Notes: sorption rate and pore diffusivity of a getter layer from its hydrogen sticking coefficient

1. What I have and what I want

The system is a model porous layer of the sintered zirconium-alloy getter kind, on an impermeable base, facing hydrogen. I have sticking coefficients s (captured flux divided by incident flux) for three layers that differ in thickness alone. I want two parameters of the layer: the sorption rate constant k and the effective diffusivity D of the pore gas.

The readings below are made for this exercise and rounded as data are.

Layer 1: thickness L = 0.2 mm, s₁ = 0.00815
Layer 2: thickness 2L = 0.4 mm, s₂ = 0.0112
Layer 3: thickness 4L = 0.8 mm, s₃ = 0.0121

Each s has a relative standard uncertainty of 0.01, rounding included, and the three errors are independent. A separate measurement, also made for the exercise, gives the porosity e = 0.40 with relative standard uncertainty 0.05. The temperature is 300 K and the molecular mass 2.016 amu. I treat temperature, mass and thicknesses as free of error. Layers 1 and 2 go into the inversion. I hold layer 3 back as a check.

2. Forward model

Conventions: x runs from the face (x = 0) to the base (x = L). n(x) is the number of molecules per unit pore volume. The diffusive flux per unit layer cross-section is J = −D dn/dx, and k n molecules are sorbed per unit layer volume and unit time.

Premises:
• The state is steady, sorption is linear in n, and nothing is released.
• The layer is thick enough in pores for a diffusion equation to hold.
• The open fraction of the face equals the porosity e. Pore mouths alone accept gas; molecules that strike solid parts of the face return.
• The incident flux per unit area is Γ. Gas of density n₀ at the mouths returns with flux n₀v̄/4 per unit open area, where v̄ = √(8k_BT/πm) is the mean speed, here 1780 m/s.

Inside the layer D n″ = k n, with n′(L) = 0 at the base. With the penetration length λ = √(D/k) the solution is

n(x) = n₀ cosh[(L − x)/λ] / cosh(L/λ).

The flux entering at x = 0 is therefore

J = −D n′(0) = √(kD) tanh(L/λ) n₀.

I write this as J = G n₀v̄/4, which defines

G = (4/v̄) √(kD) tanh[L√(k/D)].

At the mouths the net flux is what enters minus what returns:

J = e(Γ − n₀v̄/4).

Eliminating n₀ gives n₀v̄/4 = eΓ/(e + G), and so

s = J/Γ = eG/(e + G), or 1/s = 1/e + 1/G.

The reciprocal form is the one to invert: the mouths and the interior act as two resistances in series.

3. Inversion in closed form

I subtract the mouth term from each reading:

gᵢ = 1/sᵢ − 1/e.

With u = L/λ and G∞ = (4/v̄)√(kD), the model says

g₁ = 1/(G∞ tanh u), g₂ = 1/(G∞ tanh 2u).

The ratio q = g₂/g₁ no longer contains G∞. Writing t = tanh u and using tanh 2u = 2t/(1 + t²),

q = (1 + t²)/2, hence t = √(2q − 1).

For 1/2 < q < 1 this gives one positive u. The rest follows in order:

u = artanh t
λ = L/u
G∞ = 1/(g₁t)
k = v̄G∞/(4λ)
D = v̄G∞λ/4

The last two lines use √(kD) = v̄G∞/4 and √(D/k) = λ.

Now the numbers. I get g₁ = 120.2 and g₂ = 86.79, so q = 0.7220, inside the allowed interval. Then t = 0.6664, u = 0.8042 and G∞ = 0.01249. The parameters are

λ = 0.249 mm
k = 2.23 × 10⁴ s⁻¹
D = 13.8 cm²/s

To guard against a slip in the algebra, I cut the layer into 40 cells, wrote the balance of diffusion and sorption for each cell, and put the mouth resistance in front. Solving that linear system with the inferred parameters returns s₁ and s₂.

4. How the errors carry through

Let r₁, r₂ and r_e be the relative errors of s₁, s₂ and e. Differentiating gᵢ = 1/sᵢ − 1/e and dividing by gᵢ gives

d ln gᵢ = −aᵢrᵢ + bᵢr_e, with bᵢ = sᵢ/(e − sᵢ) and aᵢ = 1 + bᵢ.

The error of the ratio is

δ = d ln q = d ln g₂ − d ln g₁ = a₁r₁ − a₂r₂ + (b₂ − b₁)r_e.

From t² = 2q − 1 I have t dt = dq, and from u = artanh t I have du = dt/(1 − t²). Therefore

d ln t = Qδ, with Q = (1 + t²)/(2t²)
d ln u = Pδ, with P = cosh 2u/(2u tanh u)

At these data P = 2.42 and Q = 1.63. Since λ = L/u and G∞ = 1/(g₁t),

d ln λ = −Pδ
d ln k = −d ln g₁ + (P − Q)δ
d ln D = −d ln g₁ − (P + Q)δ

Collecting terms:

d ln k = (1 + P − Q)a₁r₁ − (P − Q)a₂r₂ + [(P − Q)(b₂ − b₁) − b₁]r_e
d ln D = (1 − P − Q)a₁r₁ + (P + Q)a₂r₂ − [(P + Q)(b₂ − b₁) + b₁]r_e

The coefficients at these data are:

For k: r₁ 1.83, r₂ −0.820, r_e −0.0144
For D: r₁ −3.11, r₂ 4.17, r_e −0.0532

Independent errors add in squares, each coefficient multiplied by its own standard uncertainty. To first order the relative standard uncertainties are

λ: 3.5 percent
k: 2.0 percent
D: 5.2 percent

D comes out less well fixed than k. The thin-layer limit shows where the information sits: for L ≪ λ, tanh(L/λ) → L/λ and G → 4kL/v̄, which contains k and not D. D enters through the bending of the tanh, which I read from a difference between two measurements.

The errors of k and D are also correlated, with coefficient −0.87. A reading error that raises one tends to lower the other, so I must carry the covariance along when I predict anything from the pair.

A scale error shared by s₁ and s₂ behaves differently. With r₁ = r₂ = r_c the coefficients add: k changes by 1.01 r_c, D by 1.05 r_c, and λ by 0.019 r_c. The shared error passes into k and D almost one to one and nearly cancels in λ.

I also tried the first-order formula on a finite shift. Raising s₁ and lowering s₂ by one standard uncertainty each should change D by −7.28 percent to first order. Repeating the full inversion with the shifted readings changes it by −6.94 percent.

5. The layer I held back

The thickness 4L can be predicted without computing a hyperbolic function. Applying the doubling rule to 2u, with tanh 2u = t/q, gives

g₃ = g₂(q² + 2q − 1)/(2q²), s₃ = 1/(1/e + g₃).

For the error I need

d ln g₃ = (1 + N) d ln g₂ − N d ln g₁, with N = 2q(q + 1)/(q² + 2q − 1) − 2,
d ln s₃ = (s₃/e)r_e − (1 − s₃/e) d ln g₃.

This route starts from the readings themselves, so the covariance of k and D is already in it. The prediction is s₃ = 0.01207 with a relative standard uncertainty of 1.7 percent. The reading is 0.0121, which differs from the prediction by 0.25 percent. The combined standard uncertainty of prediction and reading is 1.9 percent, so the third layer is consistent with the model.

Does the pair of k and D inferred from two layers also describe the third? The curve shows the sticking coefficient of the forward model against layer thickness, with k = 2.23 × 10⁴ s⁻¹, D = 13.8 cm²/s, e = 0.40 and T = 300 K held fixed. It passes through the readings of layers 1 and 2, from which it was inferred, then levels off, and the reading I held back lies close to its flat part.

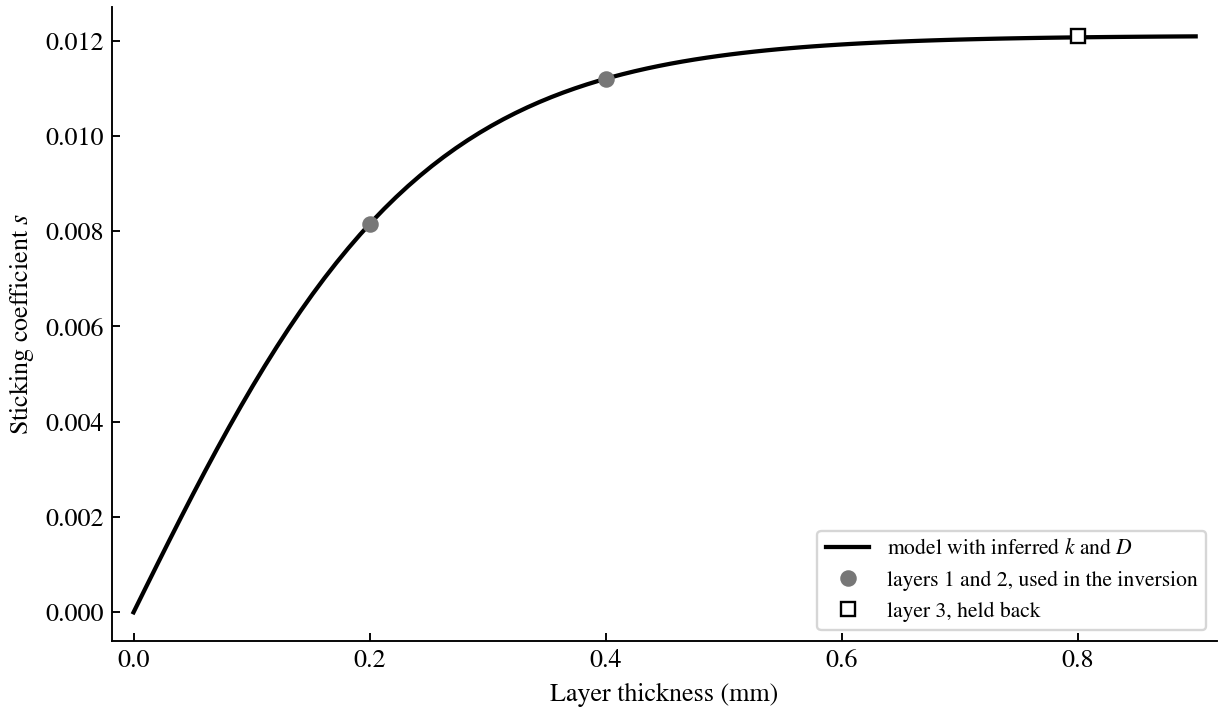

6. Could the three readings have given the porosity too?

Three readings and three unknowns suggest that I could drop the porosity measurement. With yᵢ = 1/sᵢ the model reads

y₁ = 1/e + coth(u)/G∞, y₂ = 1/e + coth(2u)/G∞, y₃ = 1/e + coth(4u)/G∞.

Because coth z − coth 2z = 1/sinh 2z, the differences are

y₁ − y₂ = 1/(G∞ sinh 2u), y₂ − y₃ = 1/(G∞ sinh 4u).

Their ratio is ρ = (y₁ − y₂)/(y₂ − y₃) = 2 cosh 2u. Hence coth(2u)/G∞ = (y₁ − y₂)ρ/2, and

1/e = y₂ − (y₁ − y₂)²/[2(y₂ − y₃)].

So the porosity is determined in principle. The derivatives of this expression with respect to y₁, y₂ and y₃ are −ρ, 1 + ρ + ρ²/2 and −ρ²/2. Here ρ = 5.03, and an error in s of relative size r moves y by r·y in magnitude. The result is

1/e = 5.2 with a first-order standard uncertainty of 21.

The uncertainty exceeds the value. The separately measured 1/e = 2.5 lies within it, but the three sticking readings alone don't fix the porosity. With the sensitivities found here, knowing 1/e to one tenth of its measured value would require readings with a relative uncertainty of 0.012 percent.

The coefficients of r_e in section 4 are small, so an error in e has little effect on k and D. I keep the porosity as an outside datum.

7. Choosing the thickness for a repeat

If I repeat the pair of layers L and 2L to fix λ, P guides the choice of L, since d ln λ = −Pδ. P grows without bound both for u → 0, where the two layers differ by a plain factor of 2 in G, and for u → ∞, where they no longer differ. Between these ends it has a minimum at u = 0.868, with P = 2.41. For the inferred λ this means L = 0.216 mm. At the thickness I used, P is within one percent of that minimum, so changing L would gain little for λ.

Result for the model layer: k = 2.23 × 10⁴ s⁻¹ within 2.0 percent and D = 13.8 cm²/s within 5.2 percent, each one standard uncertainty, under the premises of section 2.